# Reading j from the density on the axis

Each panel shows one 4f electron in a state of definite total angular momentum $j$, with projection $M=\pm\tfrac12$ on $z$. The value of $j$ is not labelled, but the calculated angular density $\rho$ reveals it.

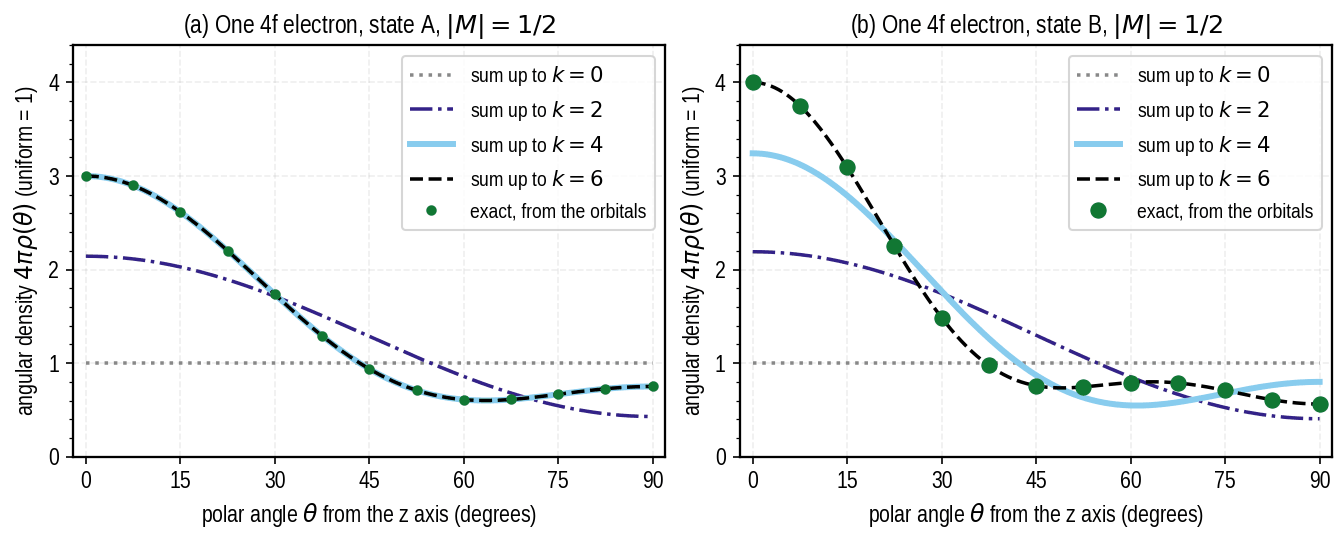

**Start at the pole.** Add the densities of all $2j+1$ states $M$ belonging to one $j$. The sum is spherical, and each $4\pi\rho$ averages to 1, so the total is $2j+1$ in every direction.

On the $z$ axis, only orbitals with $m_l=0$ are nonzero. Adding spin $\pm\tfrac12$ to them gives $M=\pm\tfrac12$, so these two states supply the whole sum there. By time reversal they share it equally:

$$4\pi\rho(0)=\frac{2j+1}{2}=j+\tfrac12 .$$

Subtract ½ from the height of the green point at $\theta=0$: panel (a) gives $j=\tfrac52$, panel (b) $j=\tfrac72$.

**Check with the whole curve.** The other lines build the density from Legendre polynomials $P_k(\cos\theta)$. Parity removes odd $k$, and $l=3$ stops the series at $k=6$. A state of angular momentum $j$ also requires $k\le 2j$, so $j=\tfrac52$ has no $k=6$ term. Compare the light-blue and black dashed curves: they must coincide at every angle, since isolated crossings occur wherever $P_6=0$. Only one panel passes, the one with the lower pole.